# The n+2 skeletal pairs of Si₄⁴⁻ and Ge₄⁴⁻ and their response to changes of the cage

A tetrahedral cage of four group-14 atoms with charge 4−, such as Si₄⁴⁻ or Ge₄⁴⁻, has $4\times4+4=20$ valence electrons. With one lone pair per atom set aside, 12 electrons remain for the skeleton. That is six pairs on $n=4$ vertices, or $n+2$, in place of the $n+1$ of Wade's rule for closed deltahedra.

The departure comes from an E doublet, two degenerate orbitals that are nonbonding when the σ and π couplings are equal and bonding when the σ coupling is stronger. **If one parameter or condition of the cage is changed, does this doublet move, split or disappear, in which direction, and by how much?** We derive the doublet first and then answer for six changes, each by a prediction followed by a calculation.

## Model and conventions

We use a Hückel-type model of independent electrons with these premises.

- The $n$ vertices lie on a sphere, and $\mathbf r_i$ is the outward unit vector at vertex $i$.
- Each atom keeps a lone pair in its s orbital, which does not mix with the skeleton.
- The skeleton is built from three p orbitals per atom, one radial and two tangential. All are orthonormal, and their on-site energy is the zero of energy. A level is called bonding if it is negative.
- Two p orbitals pointing the same way along an edge couple by $+h_\sigma$. Two parallel p orbitals perpendicular to the edge couple by $-h_\pi$. We take $h_\sigma\ge h_\pi>0$.
- When an edge changes length, both couplings are assumed to vary as its inverse square.

A state is a set of vectors $\mathbf u_i$ whose components are the coefficients of $p_x,p_y,p_z$ at vertex $i$. With $\mathbf d$ the unit vector along edge $ij$, the $3\times3$ block of the Hamiltonian is

$$H_{ij}=h_\sigma\,\mathbf d\mathbf d^{\mathsf T}-h_\pi\left(\mathbf 1-\mathbf d\mathbf d^{\mathsf T}\right)=-v\,M_{ij}+w\,\mathbf 1,$$

where

$$M_{ij}=\mathbf 1-2\,\mathbf d\mathbf d^{\mathsf T},\qquad v=\frac{h_\sigma+h_\pi}{2},\qquad w=\frac{h_\sigma-h_\pi}{2}.$$

The premises give $0\le w<v$. We number the orbitals upward in energy and write $\Delta_N=\varepsilon_{N+1}-\varepsilon_N$ for the gap at $N$ pairs. The shell is closed at $N$ pairs if $\Delta_N>0$.

The reference cage has the assumed couplings $h_\sigma$ = 2.4 eV and $h_\pi$ = 0.6 eV, so that $v$ = 1.50 eV and $w$ = 0.900 eV. All energies below belong to this model. In it, Si₄⁴⁻ and Ge₄⁴⁻ are regular tetrahedra that differ through their values of $v$ and $w$.

## How symmetry forces the doublet

### Pairing of the tangential levels

Set $w=0$, which we call the paired limit. The value of $v$ may differ from edge to edge. The matrix $M_{ij}$ is the reflection in the plane that bisects the edge. This plane contains the centre of the sphere, so $M_{ij}\mathbf r_j=\mathbf r_i$. Radial orbitals therefore couple to each other by $-v$ and do not couple to tangential ones.

Define the operator $J$ by $(J\mathbf u)_i=\mathbf r_i\times\mathbf u_i$. It turns every tangential orbital by a quarter turn about its radius, and $J^2=-1$ on the tangential space. A reflection reverses a cross product:

$$M_{ij}(\mathbf r_j\times\mathbf u_j)=-\,\mathbf r_i\times M_{ij}\mathbf u_j .$$

Hence $HJ=-JH$, and $J$ takes a tangential state of energy $\varepsilon$ into a partner of energy $-\varepsilon$. If no tangential level lies at zero, $n$ of the $2n$ tangential orbitals are bonding. If the radial orbitals supply one bonding level, the total is $n+1$.

### A level that is its own partner

Proper rotations preserve cross products and so commute with $J$. The tangential states of one symmetry species of a rotation group of the cage thus form a subspace that both $H$ and $J$ map into itself. Its spectrum is symmetric about zero. **If its dimension is odd, it contains a level at zero.** Two kinds of cage meet this condition.

**A single vertex on a $C_k$ axis, $k\ge3$.** Consider the states that the rotation multiplies by $e^{2\pi i/k}$. Each ring of $k$ off-axis vertices contributes two of them, one for each tangential direction. Each vertex on the axis contributes one. With $q$ rings the dimension is $2q+n_{\rm axis}$, which is odd for $n_{\rm axis}=1$. Since $H$ is real, the complex conjugate of the zero-energy state is a second such state, with the distinct rotation eigenvalue $e^{-2\pi i/k}$. Together they form an E doublet.

**An odd number of four-atom orbits in $T$ or $T_d$.** An orbit is a set of equivalent vertices. Under the rotation group $T$, which is a subgroup of $T_d$, let there be $n_4$, $n_6$ and $n_{12}$ orbits of 4, 6 and 12 vertices. The tangential character is $2n$ for the identity, $-4n_6$ for the three twofold rotations and $-n_4$ for the eight threefold rotations. Each of the two complex components of E has character 1 for the twofold rotations, and its threefold characters sum to $-4$. It therefore occurs

$$m_E=\frac{2n-12n_6+4n_4}{12}=n_4+2n_{12}$$

times, and this is odd when $n_4$ is odd.

Suppose that the forced doublet is the sole tangential level at zero, and that one radial level is negative and the others positive. The remaining $2n-2$ tangential orbitals divide into $n-1$ bonding and $n-1$ antibonding ones. There are then $n$ bonding orbitals in all, followed by the nonbonding doublet. **The shell closes at $n$ or $n+2$ pairs, while $n+1$ pairs leave the doublet half filled.**

## Levels of the regular tetrahedron

The tetrahedron has $n_4=1$, so it has one $e$ doublet, at zero in the paired limit. Its four radial orbitals all couple by $-v$ and give $a_1$ at $-3v$ and $t_2$ at $+v$.

The rigid-rotation patterns $\mathbf u_i=\mathbf z\times\mathbf r_i$, with $\mathbf z$ any fixed vector, span $t_1$. For them

$$(H\mathbf u)_i=v\sum_{j\ne i}(M_{ij}\mathbf z)\times\mathbf r_i .$$

Each of the three edges at a vertex has $(\mathbf d\cdot\mathbf r_i)^2=2/3$. The sum $\sum\mathbf d\mathbf d^{\mathsf T}$ has trace 3, so its eigenvalues are 2 radially and $1/2$ in each tangential direction. Thus $\sum_jM_{ij}$ doubles the tangential part of $\mathbf z$, and $t_1$ lies at $+2v$. Its partner under $J$ is the tangential $t_2$ level at $-2v$.

Now restore $w$. Its contribution to $(H\mathbf u)_i$ is $w\left(\sum_j\mathbf u_j-\mathbf u_i\right)$, with the sum over all four vertices. As an operator this is $w(4P-1)$, where $P$ projects on the patterns with all $\mathbf u_i$ equal. These patterns have $t_2$ symmetry, with weight $1/3$ in the radial and $2/3$ in the tangential orbitals. The other levels therefore shift by $-w$:

$$\varepsilon(a_1)=-3v-w,\qquad \varepsilon(e)=-w,\qquad \varepsilon(t_1)=2v-w .$$

In the basis (radial, tangential), the two $t_2$ levels follow from

$$H_{t_2}=\begin{pmatrix}v+\tfrac13w&\tfrac{4\sqrt2}{3}w\\[2pt]\tfrac{4\sqrt2}{3}w&-2v+\tfrac53w\end{pmatrix}.$$

With $x=2w-v/2$ the eigenvalues are

$$\varepsilon(t_2^\pm)=-w+x\pm\sqrt{x^2+2v^2}.$$

The square root exceeds $|x|$, so $t_2^-$ lies below the doublet and $t_2^+$ above it. The distance from $t_2^-$ to the doublet is $2v$ at $w=0$ and falls as $w$ grows, so $a_1$ is the lowest level. Six pairs fill $a_1$, $t_2^-$ and $e$, and the gaps are

$$\Delta_4=\sqrt{x^2+2v^2}-x,\qquad \Delta_5=0,\qquad \Delta_6=\min\left(2v,\ \sqrt{x^2+2v^2}+x\right).$$

Both Si₄⁴⁻ and Ge₄⁴⁻ thus have a closed shell in the model for any couplings with $0\le w<v$. The reference cage has these levels:

| Level | Orbitals | Energy (eV) | Electrons at six pairs |
|---|---|---|---|
| $t_2^+$ | 3 | 2.52 | 0 |
| $t_1$ | 3 | 2.10 | 0 |
| $e$ | 2 | −0.900 | 4 |
| $t_2^-$ | 3 | −2.22 | 6 |
| $a_1$ | 1 | −5.40 | 2 |

## Change 1: σ coupling gains on π coupling

We raise $w$ from zero at fixed $v$.

**Prediction.** The symmetry is unchanged, so the doublet stays degenerate. The pairing is lost, and the doublet becomes bonding by $w$. Measured from the doublet, the perturbation is $4wP$, which raises both $t_2$ levels and leaves $t_1$ in place. The gap below the doublet must shrink, and the gap above it must grow until $t_2^+$ passes $t_1$. The weights $2/3$ and $1/3$ give the initial slopes $d\Delta_4/dw=-8/3$ and $d\Delta_6/dw=+4/3$.

**Calculation.** For $w<v/2$ the gap formulas have the derivatives $2\left(x/\sqrt{x^2+2v^2}\mp1\right)$, with the upper sign for $\Delta_4$. At $w=0$ the ratio in the bracket is $-1/3$, which gives the predicted slopes. The two gaps are equal at $x=0$, that is at $w=v/4$. The level $t_2^+$ crosses $t_1$ at $w=v/2$.

| $h_\sigma/h_\pi$ | $\varepsilon(e)$ (eV) | $\Delta_4$ (eV) | $\Delta_6$ (eV) |
|---|---|---|---|
| 1 | 0 | 3 | 1.50 |
| 5/3 | −0.375 | 2.12 | 2.12 |
| 3 | −0.750 | 1.50 | 3 |
| 4 (reference) | −0.900 | 1.32 | 3 |

Symmetry allows both $n$ and $n+2$ pairs, and the couplings decide which count has the wider gap. For $h_\sigma/h_\pi>5/3$ it is $n+2$.

The gaps $\Delta_4$ and $\Delta_6$ are plotted against $w$ at fixed $v$ = 1.50 eV. The four-pair gap shrinks steadily, while the six-pair gap overtakes it at $w=v/4$ and levels off at $2v$ from $w=v/2$ onward, where $t_1$ becomes the lowest empty level. The reference cage lies on this plateau, with $\Delta_6$ = 3 eV against $\Delta_4$ = 1.32 eV.

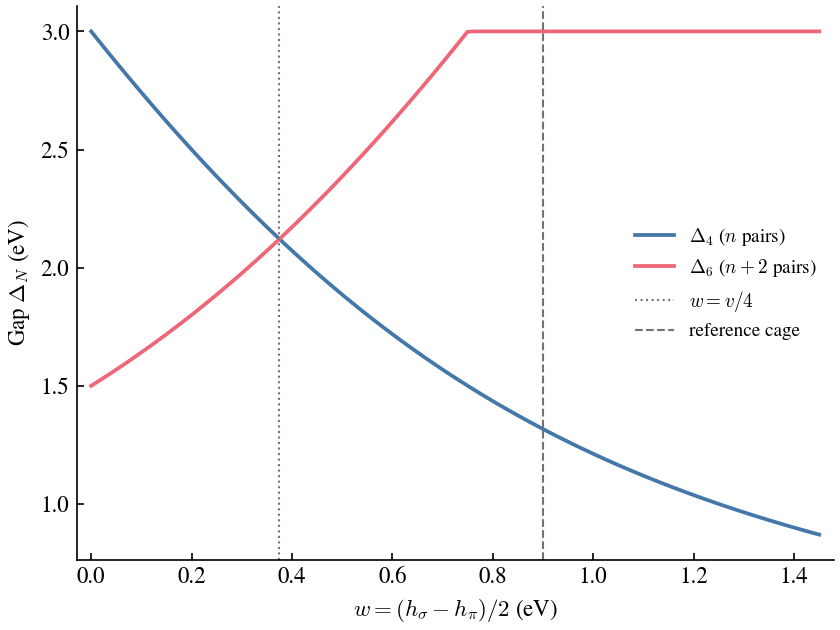

## Change 2: the cage is enlarged

We lengthen every edge by the fraction $\kappa$, as a model for replacing all four atoms by larger ones.

**Prediction.** All couplings weaken by the fraction $2\kappa$ to first order, so each level moves toward zero. The doublet rises by $2w\kappa$, the gaps shrink, and the order of the levels is kept. For $\kappa$ = 0.05 the predicted rise is 0.0900 eV.

**Calculation.** The whole Hamiltonian is multiplied by $(1+\kappa)^{-2}$. The doublet rises by 0.0837 eV, and $\Delta_6$ falls from 3 eV to 2.72 eV. The shell still closes at six pairs.

This case also fixes the first-order shift of each level's mean energy under unequal strains. The six edge lengths determine the shape of the cage, and the first-order shift of the mean energy of a degenerate level is linear in their six strains. The edges are equivalent, so the shift is proportional to the mean strain $\bar\kappa$. Uniform enlargement supplies the constant, and for a level at $\varepsilon$ we obtain the **mean-strain rule**

$$\text{shift of the mean energy}=-2\,\varepsilon\,\bar\kappa .$$

For the doublet this is $+2w\bar\kappa$.

## Change 3: one atom is replaced

We shift the three p orbitals of one vertex by an energy $\delta$ and keep all couplings. This models a mixed cage, with an assumed $\delta$ = −0.5 eV.

**Prediction.** The threefold axis through that vertex survives. The two members of the doublet remain complex conjugates with different rotation eigenvalues, so they stay degenerate, and $\Delta_5$ stays zero as long as no other level crosses them. Each has a quarter of its weight on the changed atom. The doublet therefore moves in the direction of $\delta$ by $\delta/4$, which is −0.125 eV.

**Calculation.** The eight tangential orbitals share each tangential level equally. Any one of them has weight $2/8$ in $e$, $3/8$ in $t_1$ and $3/8$ in the tangential $t_2$ states. Perturbation theory to second order in $\delta$ gives

$$\varepsilon(e)=-w+\frac\delta4+\frac{\delta^2}{4}\cdot\frac38\left(g-\frac1{2v}\right).$$

Here $-1/(2v)$ is the energy denominator of $t_1$, and $g$ is the tangential diagonal element of $(-w-H_{t_2})^{-1}$. The determinant of $H_{t_2}+w$ is $-2v^2$, so $g=(v+4w/3)/(2v^2)$ and

$$\varepsilon(e)=-w+\frac\delta4+\frac{w\,\delta^2}{16\,v^2}.$$

The second-order term vanishes in the paired limit, where the partners $t_1$ and $t_2$ push the doublet equally from above and below. For $w>0$ it raises the doublet for either sign of $\delta$. The formula gives a shift of −0.119 eV, and diagonalising the full $12\times12$ matrix gives −0.117 eV. The six-pair gap stays open at 2.94 eV.

## Change 4: one vertex is pulled out along its axis

We lengthen the three edges at one vertex by the fraction $\xi$ and keep the opposite face fixed. The symmetry drops to $C_{3v}$.

**Prediction.** Four non-coplanar points lie on a sphere, and a single vertex still sits on the threefold axis. In the paired limit the doublet therefore stays at zero for finite $\xi$, although the edges now have different couplings. For $w>0$ it stays degenerate but can move. The mean strain is $\xi/2$, so the mean-strain rule gives a rise of $w\xi$. For $\xi$ = 0.05 this is 0.0450 eV.

**Calculation.** We rebuild the blocks $H_{ij}$ with the new edge directions and lengths and diagonalise. With $w=0$, orbitals 5 and 6 both remain at zero. With the reference couplings they remain degenerate and rise by 0.0514 eV, and $\Delta_6$ is 2.77 eV. For this distortion, $n+1$ pairs therefore remain an open shell.

## Change 5: the cage is stretched along a twofold axis

Place the vertices along $(1,1,1)$, $(-1,-1,1)$, $(1,-1,-1)$ and $(-1,1,-1)$. Multiply their $z$ coordinates by $1+\eta$ and the other two by $1-\eta/2$. The symmetry drops to $D_{2d}$. The two edges perpendicular to $z$ and the four slanted edges change length by factors $\lambda_A$ and $\lambda_B$, where

$$\lambda_A=1-\frac\eta2,\qquad \lambda_B^2=\frac{(1-\eta/2)^2+(1+\eta)^2}{2}.$$

**Prediction.** No threefold axis remains, so the doublet can split, into $a_1$ and $b_1$. The edge strains are $-\eta/2$ twice and $+\eta/4$ four times. Their mean is zero, so the two components move by equal and opposite amounts to first order.

The $b_1$ component has $\mathbf u_i\propto(X_i,-Y_i,0)$, where $X_i$ and $Y_i$ are the vertex coordinates. It is π-antibonding on the two perpendicular edges and bonding on the slanted ones. For $\eta>0$ the former shorten and the latter lengthen, so $b_1$ must rise. The changes of length contribute $h_\pi\eta+v\eta/2$. The slanted edges also tilt toward $z$ and away from these orbitals, which raises $b_1$ further.

**Calculation.** In $D_{2d}$, $t_1$ becomes $a_2+e$ and $t_2$ becomes $b_2+e$. The species $b_1$ thus occurs once, and its expectation value is an eigenvalue. This value equals the sum over the three edges at one vertex, taken with unit vectors $\mathbf u_i$.

On the perpendicular edge the two orbitals are antiparallel and normal to the edge, which gives $+h_\pi/\lambda_A^2$. On each slanted edge they are at right angles to each other, and their projections on the edge have the product $-\lambda_A^2/(4\lambda_B^2)$. This product is multiplied by $2v/\lambda_B^2$. Adding the three edges gives

$$\varepsilon(b_1)=\frac{v-w}{\lambda_A^2}-\frac{v\,\lambda_A^2}{\lambda_B^4}=-w+(3v-w)\,\eta+O(\eta^2).$$

The tilt therefore supplies $3v\eta/2$ beyond the contribution of the lengths. To first order, a gap opens at $n+1$ pairs:

$$\Delta_5=2\,(3v-w)\,|\eta| .$$

For $\eta$ = 0.05 this is 0.360 eV, and diagonalisation gives 0.360 eV. The six-pair gap stays open at 2.71 eV.

The response of the summed one-electron energies depends on the count. By the mean-strain rule, completely filled levels contribute nothing to first order, so the sum is stationary at four and at six pairs. At five pairs two electrons occupy the lower component, and the sum changes by $-2(3v-w)|\eta|$. For small $\eta$ this linear gain outweighs any elastic cost quadratic in $\eta$. The regular tetrahedron with $n+1$ pairs is therefore Jahn–Teller unstable in the model.

## Change 6: a second vertex is added on the axis

We cap the face opposite one vertex to form a trigonal bipyramid, with three atoms on the equator of the sphere and two at the poles. All nine edges are assumed to carry the same $v$ and $w$, and the poles do not couple to each other.

**Prediction.** Now $q=1$ and $n_{\rm axis}=2$, so the dimension $2q+n_{\rm axis}=4$ is even and no tangential level is forced to zero. Five bonding tangential orbitals and one bonding radial orbital should close the shell at six pairs, which is $n+1$ for $n=5$. In the paired limit $v$ is the sole energy scale, so the gap should be of the order of $v$.

**Calculation.** Take $w=0$ and sort the tangential states by their parity under the equatorial mirror plane. The three equatorial orbitals that lie in this plane couple by $+v$, which gives one level at $2v$ and a doublet at $-v$. That doublet couples to the even combinations of the polar orbitals with magnitude $\sqrt2\cdot\sqrt{3/2}\,v=\sqrt3\,v$, the two factors coming from the two poles and the three equatorial atoms. The even doublets follow from

$$\det\begin{pmatrix}-\varepsilon&\sqrt3\,v\\ \sqrt3\,v&-v-\varepsilon\end{pmatrix}=0,\qquad \varepsilon=\frac{-1\pm\sqrt{13}}{2}\,v .$$

The operator $J$ exchanges even and odd states, so the odd levels are the negatives of the even ones. No tangential level lies at zero, and five orbitals are bonding.

Among the radial orbitals, the equatorial sum at $-2v$ couples to the polar sum with magnitude $\sqrt6\,v$, giving $-(1\pm\sqrt7)\,v$. The polar difference lies at zero and the equatorial doublet at $+v$. One radial level is bonding, and the first empty level at six pairs is the one at zero, so

$$\Delta_6=\frac{\sqrt{13}-1}{2}\,v ,$$

which is 1.95 eV. With the reference value of $w$, diagonalising the $15\times15$ matrix again gives six bonding orbitals, and $\Delta_6$ = 2.83 eV.

Five group-14 atoms with five lone pairs and six skeletal pairs hold 22 electrons and so carry the charge 2−. The six pairs that count as $n+2$ in the model of Si₄⁴⁻ or Ge₄⁴⁻ count as $n+1$ in the model of Si₅²⁻ or Ge₅²⁻.